# The Schofield linear parametric model

## 1. Premises and conventions

A system near a critical point is described by three dimensionless variables: the reduced temperature $t=(T-T_c)/T_c$, the order parameter $m$, and the field $h$ conjugate to $m$. The equation of state is the function $m(t,h)$, and the susceptibility is $\chi=(\partial m/\partial h)_t$. The half-line $h=0$, $t<0$ is the coexistence line, across which $m$ jumps between two opposite values.

The exponents $\beta,\gamma,\delta$ and the amplitudes $B,C^+,C^-,D$ are defined on three lines:

| Line | Condition | Power laws |
|---|---|---|
| Zero field above $T_c$ | $t>0$, $h=0$ | $\chi=C^+t^{-\gamma}$ |
| Critical isotherm | $t=0$, $h>0$ | $h=Dm^{\delta}$ |
| Coexistence line | $t<0$, $h\to0^+$ | $m=B(-t)^{\beta}$ and $\chi=C^-(-t)^{-\gamma}$ |

**Premise 1 (symmetry).** Reversing the field reverses the order parameter: $m(t,-h)=-m(t,h)$.

**Premise 2 (scaling).** With the abbreviation $\Delta=\beta\delta$, the equation of state obeys

$$m(\lambda t,\lambda^{\Delta}h)=\lambda^{\beta}m(t,h)\qquad\text{for every }\lambda>0.\tag{1}$$

The choice $\lambda=1/|t|$ gives $m(t,h)=|t|^{\beta}m(\pm1,h/|t|^{\Delta})$, where the sign is that of $t$. This reproduces the power law for $m$ on the coexistence line. At $t=0$ the choice $\lambda=h^{-1/\Delta}$ gives $m=h^{1/\delta}m(0,1)$, the power law of the critical isotherm.

> **Predict.** Equation (1) does not contain $\gamma$. What value does it force on this exponent?

Differentiating $m=|t|^{\beta}m(\pm1,h/|t|^{\Delta})$ with respect to $h$ brings down a factor $|t|^{-\Delta}$, so that

$$\chi(t,h)=|t|^{\beta-\Delta}\,\chi(\pm1,h/|t|^{\Delta}).$$

At zero field the exponent is therefore the same on both sides of $T_c$, and

$$\gamma=\beta(\delta-1),\qquad \Delta=\beta+\gamma.\tag{2}$$

The amplitudes are $C^\pm=\chi(\pm1,0^+)$. Their ratio depends on the form of the function $m(\pm1,h)$, which the two premises leave open.

## 2. Coordinates adapted to scaling

Introduce a radial coordinate $r\ge0$ and an angle-like coordinate $\theta$, with $-1\le\theta\le1$, by

$$t=r(1-b^2\theta^2),\qquad h=a\,r^{\Delta}\,\theta(1-\theta^2),\tag{3}$$

where $a>0$ and $b>1$ are constants. Replacing $r$ by $\lambda r$ at fixed $\theta$ multiplies $t$ by $\lambda$ and $h$ by $\lambda^{\Delta}$. The scaling transformation in (1) thus changes $r$ and leaves $\theta$ unchanged. The critical point is $r=0$.

> **Predict.** How must $m$ depend on $r$ at fixed $\theta$? What does Premise 1 say about its dependence on $\theta$?

Apply (1) with $\lambda=r$ to the point with coordinates $(1,\theta)$. The result is $m=r^{\beta}\mu(\theta)$, where $\mu(\theta)$ is the order parameter on the curve $r=1$. Reversing $\theta$ in (3) keeps $t$ and reverses $h$, so Premise 1 makes $\mu$ an odd function. The model is defined by a choice of this function.

**Premise 3 (linearity).** The function $\mu$ is proportional to $\theta$:

$$m=k\,r^{\beta}\,\theta,\qquad k>0.\tag{4}$$

**Premise 4 (range).** The exponents and the constant $b$ satisfy

$$0<\beta\le\tfrac12,\qquad \beta+\gamma\ge\tfrac32,\qquad b^2>1,\qquad (1-2\beta)\,b^2<1.\tag{5}$$

Equations (3) and (4) are the Schofield linear parametric model. All results below hold under Premises 1 to 4. The classical exponents $\beta=\tfrac12$, $\gamma=1$ satisfy (5) for every $b>1$.

> **Predict.** Which values of $\theta$ describe the three lines in the table of Section 1?

For $r>0$, the field vanishes at $\theta=0$ and at $\theta=\pm1$, while $t$ vanishes at $\theta=\pm1/b$. This gives three cases.

- At $\theta=0$ we have $h=0$, $m=0$ and $t=r>0$. This is the zero-field line above $T_c$.
- At $\theta=\pm1/b$ we have $t=0$, and $h$ has the sign of $\theta$. These are the two halves of the critical isotherm.
- At $\theta=\pm1$ we have $h=0$ and $t=-r(b^2-1)<0$, with $m=\pm kr^{\beta}$. These are the two sides of the coexistence line.

The condition $b>1$ is what places the critical isotherm inside the range of $\theta$ and the coexistence line below $T_c$.

## 3. Each state has one pair of coordinates

Equations (3) and (4) define a function $m(t,h)$ if (3) can be solved uniquely for $r$ and $\theta$. By symmetry it is enough to treat $h>0$, which corresponds to $0<\theta<1$.

> **Predict.** Which combination of $t$ and $h$ is free of $r$?

Since $t$ is proportional to $r$ and $h$ to $r^{\Delta}$, the combination is

$$x=\frac{t}{(h/a)^{1/\Delta}}=\frac{1-b^2\theta^2}{g^{1/\Delta}},\qquad g=\theta(1-\theta^2).\tag{6}$$

The function $g$ tends to zero at both ends of the interval. The numerator tends to $1$ as $\theta\to0$ and to $1-b^2<0$ as $\theta\to1$. Hence $x$ runs from $+\infty$ to $-\infty$. With $dg/d\theta=1-3\theta^2$, the product rule gives

$$\frac{dx}{d\theta}=-\frac{2b^2\theta}{g^{1/\Delta}}-\frac{(1-b^2\theta^2)(1-3\theta^2)}{\Delta\,g^{1+1/\Delta}}=-\frac{Q(\theta)}{\Delta\,g^{1+1/\Delta}},$$

where

$$Q(\theta)=(1-b^2\theta^2)(1-3\theta^2)+2\Delta b^2\theta^2(1-\theta^2).\tag{7}$$

To find the sign of $Q$, multiply out to obtain $1+[(2\Delta-1)b^2-3]\theta^2-(2\Delta-3)b^2\theta^4$, and regroup:

$$Q(\theta)=(1-\theta^2)+2(b^2-1)\theta^2+(2\Delta-3)\,b^2\theta^2(1-\theta^2).\tag{8}$$

By (5), none of the three terms is negative for $|\theta|\le1$, and the first two do not vanish together. Therefore $Q>0$, and $x$ decreases strictly with $\theta$. Each state with $h>0$ fixes one value of $\theta$ through (6), and then one value of $r$ through $r^{\Delta}=h/(ag)$.

The limit $h\to0^+$ at fixed $t<0$ sends $x$ to $-\infty$ and hence $\theta$ to $1$. The same limit at fixed $t>0$ sends $\theta$ to $0$. Both agree with the cases listed in Section 2.

## 4. The amplitudes $B$ and $D$

> **Predict.** Eliminate $r$ on the line $\theta=1$. Is $B$ equal to $k$?

On this line $r$ differs from $-t$ by a constant factor: $r=(-t)/(b^2-1)$. Inserting this in $m=kr^{\beta}$ gives

$$m=k\left(\frac{-t}{b^2-1}\right)^{\beta},\qquad\text{so}\qquad B=k\,(b^2-1)^{-\beta}.\tag{9}$$

On the critical isotherm, $\theta=1/b$, equations (3) and (4) read

$$h=a\,r^{\beta\delta}\,\frac{b^2-1}{b^3},\qquad m=\frac{k\,r^{\beta}}{b}.$$

The second equation gives $r^{\beta}=bm/k$. Raising it to the power $\delta$ and inserting it in the first gives $h=Dm^{\delta}$ with

$$D=a\,k^{-\delta}\,b^{\delta-3}\,(b^2-1).\tag{10}$$

## 5. The susceptibility

> **Predict.** Can $\chi$ be found by dividing $\partial m/\partial\theta$ by $\partial h/\partial\theta$ at fixed $r$?

That quotient follows a curve of constant $r$, along which $t$ changes unless $\theta=0$. The susceptibility is a derivative at constant $t$, so $r$ and $\theta$ have to change together. With subscripts for partial derivatives, (3) and (4) give

$$t_r=1-b^2\theta^2,\qquad t_\theta=-2b^2r\theta,$$

$$m_r=\beta k\,r^{\beta-1}\theta,\qquad m_\theta=k\,r^{\beta},$$

$$h_r=\Delta a\,r^{\Delta-1}\theta(1-\theta^2),\qquad h_\theta=a\,r^{\Delta}(1-3\theta^2).$$

A displacement along an isotherm satisfies $t_r\,dr+t_\theta\,d\theta=0$. This is solved by $dr=-t_\theta\,d\sigma$ and $d\theta=t_r\,d\sigma$, where $\sigma$ is a parameter along the curve. For $r>0$ the displacement is not zero, because $t_\theta$ vanishes at $\theta=0$ and there $t_r=1$. The resulting changes in $m$ and $h$ are

$$\frac{dm}{d\sigma}=t_rm_\theta-t_\theta m_r=k\,r^{\beta}\left[1-b^2\theta^2+2\beta b^2\theta^2\right],$$

$$\frac{dh}{d\sigma}=t_rh_\theta-t_\theta h_r=a\,r^{\Delta}\,Q(\theta),$$

with the same $Q$ as in (7). Dividing the first by the second, and using $\beta-\Delta=-\gamma$, gives

$$\chi=\frac{k}{a}\,r^{-\gamma}\,\frac{1-(1-2\beta)\,b^2\theta^2}{Q(\theta)}.\tag{11}$$

> **Predict.** Which inequality in (5) keeps the numerator of (11) positive?

The numerator is linear in $\theta^2$. It equals $1$ at $\theta=0$ and $1-(1-2\beta)b^2$ at $\theta=\pm1$. The last inequality in (5) makes the second value positive, so the numerator is positive over the whole range. Together with $Q>0$, this shows that $\chi$ is positive and finite for every $r>0$.

The quantity $t_rh_\theta-t_\theta h_r$ is also the Jacobian of the map (3). The map is analytic for $r>0$, and its Jacobian does not vanish there. By the inverse function theorem, $r$ and $\theta$ are analytic functions of $t$ and $h$ for $r>0$ and $|\theta|<1$. Hence $m(t,h)$ is analytic away from the coexistence line and the critical point. In particular, crossing $t=0$ in a nonzero field produces no singularity.

## 6. The amplitudes $C^+$ and $C^-$

Above $T_c$ at zero field, $\theta=0$ and $r=t$. The numerator of (11) and $Q$ both equal $1$, so $\chi=(k/a)\,t^{-\gamma}$ and

$$C^+=\frac{k}{a}.\tag{12}$$

> **Predict.** On the coexistence line, $b^2-1$ enters (11) in two places. What power of it appears in $C^-$?

At $\theta=1$, equation (8) gives $Q=2(b^2-1)$, which contributes the power $-1$. The factor $r^{-\gamma}=(b^2-1)^{\gamma}(-t)^{-\gamma}$ contributes the power $\gamma$. Therefore

$$C^-=\frac{k}{2a}\,(b^2-1)^{\gamma-1}\left[1-b^2(1-2\beta)\right].\tag{13}$$

Dividing (12) by (13) gives the susceptibility amplitude ratio:

$$\boxed{\;\frac{C^+}{C^-}=\frac{2\,(b^2-1)^{1-\gamma}}{1-b^2(1-2\beta)}\;}\tag{14}$$

> **Predict.** The constants $a$ and $k$ have cancelled in (14). Which product of $C^+$, $D$ and a power of $B$ is also free of them?

The product $C^+D$ contains no $a$ and is proportional to $k^{1-\delta}$. Multiplying by $B^{\delta-1}$ removes $k$. With $\beta(\delta-1)=\gamma$, equations (9), (10) and (12) give

$$R_\chi\equiv C^+DB^{\delta-1}=b^{\delta-3}\,(b^2-1)^{1-\gamma}.\tag{15}$$

A change in the unit of $h$ or of $m$ changes $a$ or $k$. Multiplying $t$ by a positive constant is absorbed by multiplying $r$ by the same constant, which again changes $a$ and $k$ and leaves $b$ alone. The ratios (14) and (15) are therefore independent of the scales of all three variables. Two systems described by the model with the same $\beta$, $\gamma$ and $b$ share these ratios, whatever their individual amplitudes.

## 7. The restricted model

For given exponents, (14) still depends on $b$. The restricted model fixes $b$ by one more condition: the ratio $C^+/C^-$ is to be stationary with respect to $b^2$. In this section assume $\beta<\tfrac12$, so that (5) implies $\gamma>1$. Write $p=b^2$, with the allowed interval $1<p<1/(1-2\beta)$.

> **Predict.** How does (14) behave at the two ends of this interval? Will the stationary point be a maximum or a minimum?

As $p\to1$, the factor $(p-1)^{1-\gamma}$ diverges because $\gamma>1$. At the upper end the denominator tends to zero from above. The ratio thus tends to $+\infty$ at both ends and has a minimum between them. Its logarithmic derivative is

$$\frac{d}{dp}\ln\frac{C^+}{C^-}=\frac{1-\gamma}{p-1}+\frac{1-2\beta}{1-p(1-2\beta)}=\frac{\gamma(1-2\beta)\,p-(\gamma-2\beta)}{(p-1)\,[1-p(1-2\beta)]}.$$

The denominator is positive in the allowed interval. The numerator increases linearly with $p$ and has a single zero, at

$$b_*^2=\frac{\gamma-2\beta}{\gamma(1-2\beta)}.\tag{16}$$

At this value the two brackets in (14) become

$$b_*^2-1=\frac{2\beta(\gamma-1)}{\gamma(1-2\beta)},\qquad 1-b_*^2(1-2\beta)=\frac{2\beta}{\gamma}.\tag{17}$$

Both are positive, so $b_*$ satisfies (5). Inserting the second in (14) gives the ratio of the restricted model:

$$\boxed{\;\left(\frac{C^+}{C^-}\right)_{*}=\frac{\gamma}{\beta}\,(b_*^2-1)^{1-\gamma}\;}\tag{18}$$

This is the smallest ratio the linear model can give for these exponents. Each larger value is reached at two values of $b^2$, one on either side of $b_*^2$.

> **Predict.** Would making $R_\chi$ stationary select a different $b$?

From (2), $\delta-3=(\gamma-2\beta)/\beta$. Differentiating the logarithm of (15) then gives

$$\frac{d\ln R_\chi}{dp}=\frac{\gamma-2\beta}{2\beta p}+\frac{1-\gamma}{p-1}=\frac{\gamma(1-2\beta)\,p-(\gamma-2\beta)}{2\beta\,p\,(p-1)}.$$

The numerator is the same as before, so both ratios are stationary at $b_*$. In the restricted model they are functions of the two exponents alone. For a model system with the assumed exponents $\beta=$ 0.326 and $\gamma=$ 1.237, taken to stand for the three-dimensional Ising class, (16) gives $b_*^2=$ 1.36 and (18) gives $C^+/C^-=$ 4.8.

How much do the two ratios change when $b^2$ moves away from $b_*^2$? The figure shows $C^+/C^-$ from (14) and $R_\chi$ from (15) over part of the allowed interval of $b^2$, with $\beta=$ 0.326 and $\gamma=$ 1.237 held fixed. Both curves have their minimum at $b_*^2=$ 1.36 and change little near it, but farther away $C^+/C^-$ rises well above its restricted value of 4.8, while $R_\chi$ grows only slowly toward larger $b^2$.

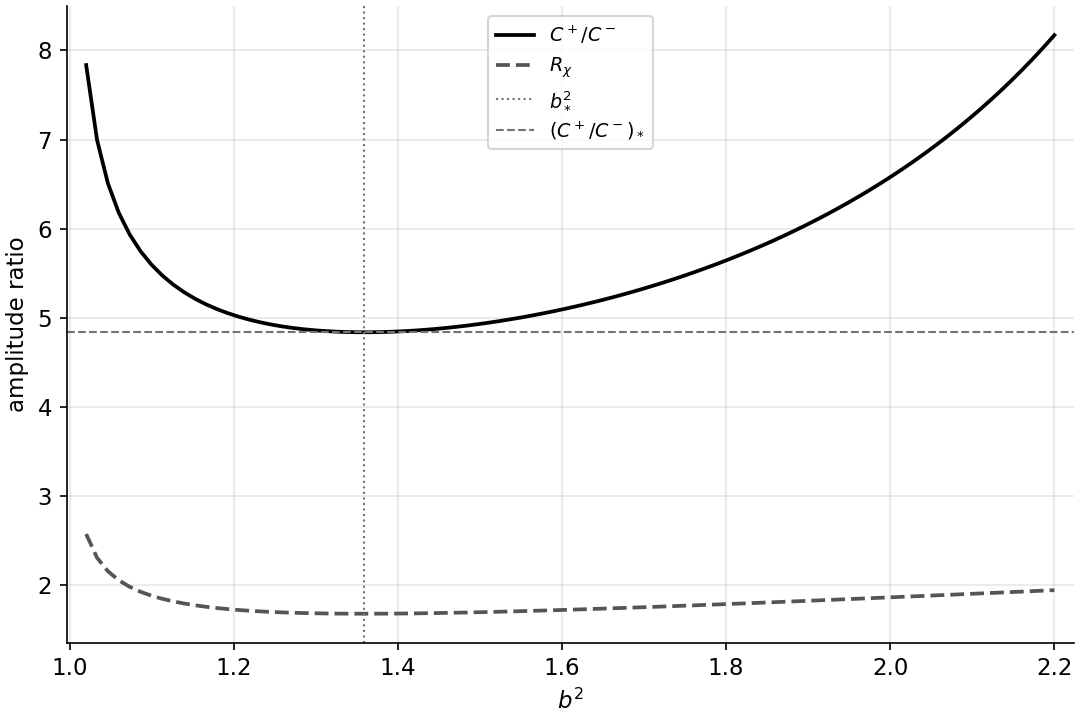

## 8. The classical limit and Landau theory

Set $\beta=\tfrac12$ and $\gamma=1$, so that $\delta=3$ and $\Delta=\tfrac32$.

> **Predict.** How do (14) and (15) now depend on $b$?

The powers $1-\gamma$ and $\delta-3$ vanish, and so does the factor $1-2\beta$. For every $b>1$,

$$\frac{C^+}{C^-}=2,\qquad R_\chi=1.\tag{19}$$

The reason appears when $r$ and $\theta$ are eliminated. Equation (4) gives $r^{1/2}\theta=m/k$, and hence $r\theta^2=m^2/k^2$. The first equation in (3) then gives $r=t+(bm/k)^2$. The second becomes

$$h=a\,(r^{1/2}\theta)\,(r-r\theta^2)=\frac{a}{k}\,t\,m+\frac{a\,(b^2-1)}{k^3}\,m^3.\tag{20}$$

In Landau theory, $m$ is the value that minimises the free energy density

$$f=\tfrac12At\,m^2+\tfrac14u\,m^4-hm,\qquad A>0,\quad u>0.$$

The condition $\partial f/\partial m=0$, and its derivative with respect to $m$, give

$$h=At\,m+u\,m^3,\qquad \chi^{-1}=At+3u\,m^2.\tag{21}$$

Equations (20) and (21) coincide if

$$A=\frac{a}{k},\qquad u=\frac{a\,(b^2-1)}{k^3}.\tag{22}$$

> **Predict.** Below $T_c$ the cubic equation can have three real roots. Does the parametric model select the one that minimises $f$?

Take $h>0$. For positive $m$ we have $f(m)-f(-m)=-2hm<0$, and the slope of $f$ at $m=0$ is $-h<0$. The global minimum therefore lies at positive $m$. There the equation of state can be written $h/m=At+um^2$. The left side decreases with $m$ and the right side increases, so there is a single positive root. The parametric model has $\theta>0$, and hence $m>0$, for $h>0$. It gives this same root.

The Landau amplitudes follow directly from (21). Above $T_c$ at zero field, $m=0$ and $\chi^{-1}=At$. On the coexistence line, $m^2=A(-t)/u$ and $\chi^{-1}=At-3At=-2At$. At $t=0$, $h=um^3$. Thus

$$B=\sqrt{A/u},\qquad C^+=\frac1A,\qquad C^-=\frac12\,\frac1A,\qquad D=u.\tag{23}$$

With (22), these are equations (9), (12), (13) and (10) at the classical exponents. The three constants $a$, $k$, $b$ enter the equation of state through the two combinations $A$ and $u$. Given these two, any $b>1$ will serve, provided that

$$k=\sqrt{A(b^2-1)/u},\qquad a=Ak.\tag{24}$$

> **Predict.** At the classical exponents, (16) reads $0/0$. Does $b_*^2$ have a limit? Does the ratio (18)?

Approach the classical point along $\beta=\tfrac12(1-s)$ and $\gamma=1+ws$, with $s\to0^+$. Any fixed $w\ge\tfrac12$ respects (5). The first relation in (17) gives

$$b_*^2-1=\frac{w(1-s)}{1+ws}\;\longrightarrow\;w,$$

so the limit of $b_*^2$ is $1+w$ and depends on the direction of approach. The ratio (18), however, becomes

$$\frac{2(1+ws)}{1-s}\left[\frac{w(1-s)}{1+ws}\right]^{-ws}\;\longrightarrow\;2$$

for each such $w$, because the bracket tends to a positive constant while its exponent tends to zero. The restricted model recovers the Landau ratio along all these paths.

## 9. Numerical illustration

Take a classical model system with the assumed Landau coefficients $A=$ 2 and $u=$ 4. Represent it by two parametric models, with the assumed values $b^2=$ 1.5 and $b^2=$ 3. Consider the state $t=$ −0.02, $h=$ 0.002.

> **Predict.** In which interval must $\theta$ lie? Which of $k$, $a$, $\theta$, $r$, $m$ and $\chi$ will differ between the two representations?

Since $t<0$ and $h>0$, the angle lies between $1/b$ and $1$. For each $b$, equation (24) fixes $k$ and $a$. Solving (6) with $\Delta=\tfrac32$ gives $\theta$, and then $r=t/(1-b^2\theta^2)$. Equations (4) and (11) give $m$ and $\chi$, and (9), (12) and (13) give the amplitudes. The Landau column is calculated separately, from the positive root of (21) and from (23).

| Quantity | $b^2=$ 1.5 | $b^2=$ 3 | Landau theory |
|---|---|---|---|
| $k$ | 0.500 | 1 | – |
| $a$ | 1 | 2 | – |
| $\theta$ | 0.9334 | 0.7928 | – |
| $r$ | 0.06518 | 0.02259 | – |
| $m$ | 0.1191 | 0.1191 | 0.1191 |
| $\chi$ | 7.671 | 7.671 | 7.671 |
| $B$ | 0.707 | 0.707 | 0.707 |
| $C^+$ | 0.500 | 0.500 | 0.500 |
| $C^-$ | 0.250 | 0.250 | 0.250 |
| $C^+/C^-$ | 2 | 2 | 2 |

The two representations have different constants $k$ and $a$, and they assign different coordinates $r$ and $\theta$ to the same state. Both give the Landau values of $m$, $\chi$ and the amplitudes, with $C^+/C^-=$ 2.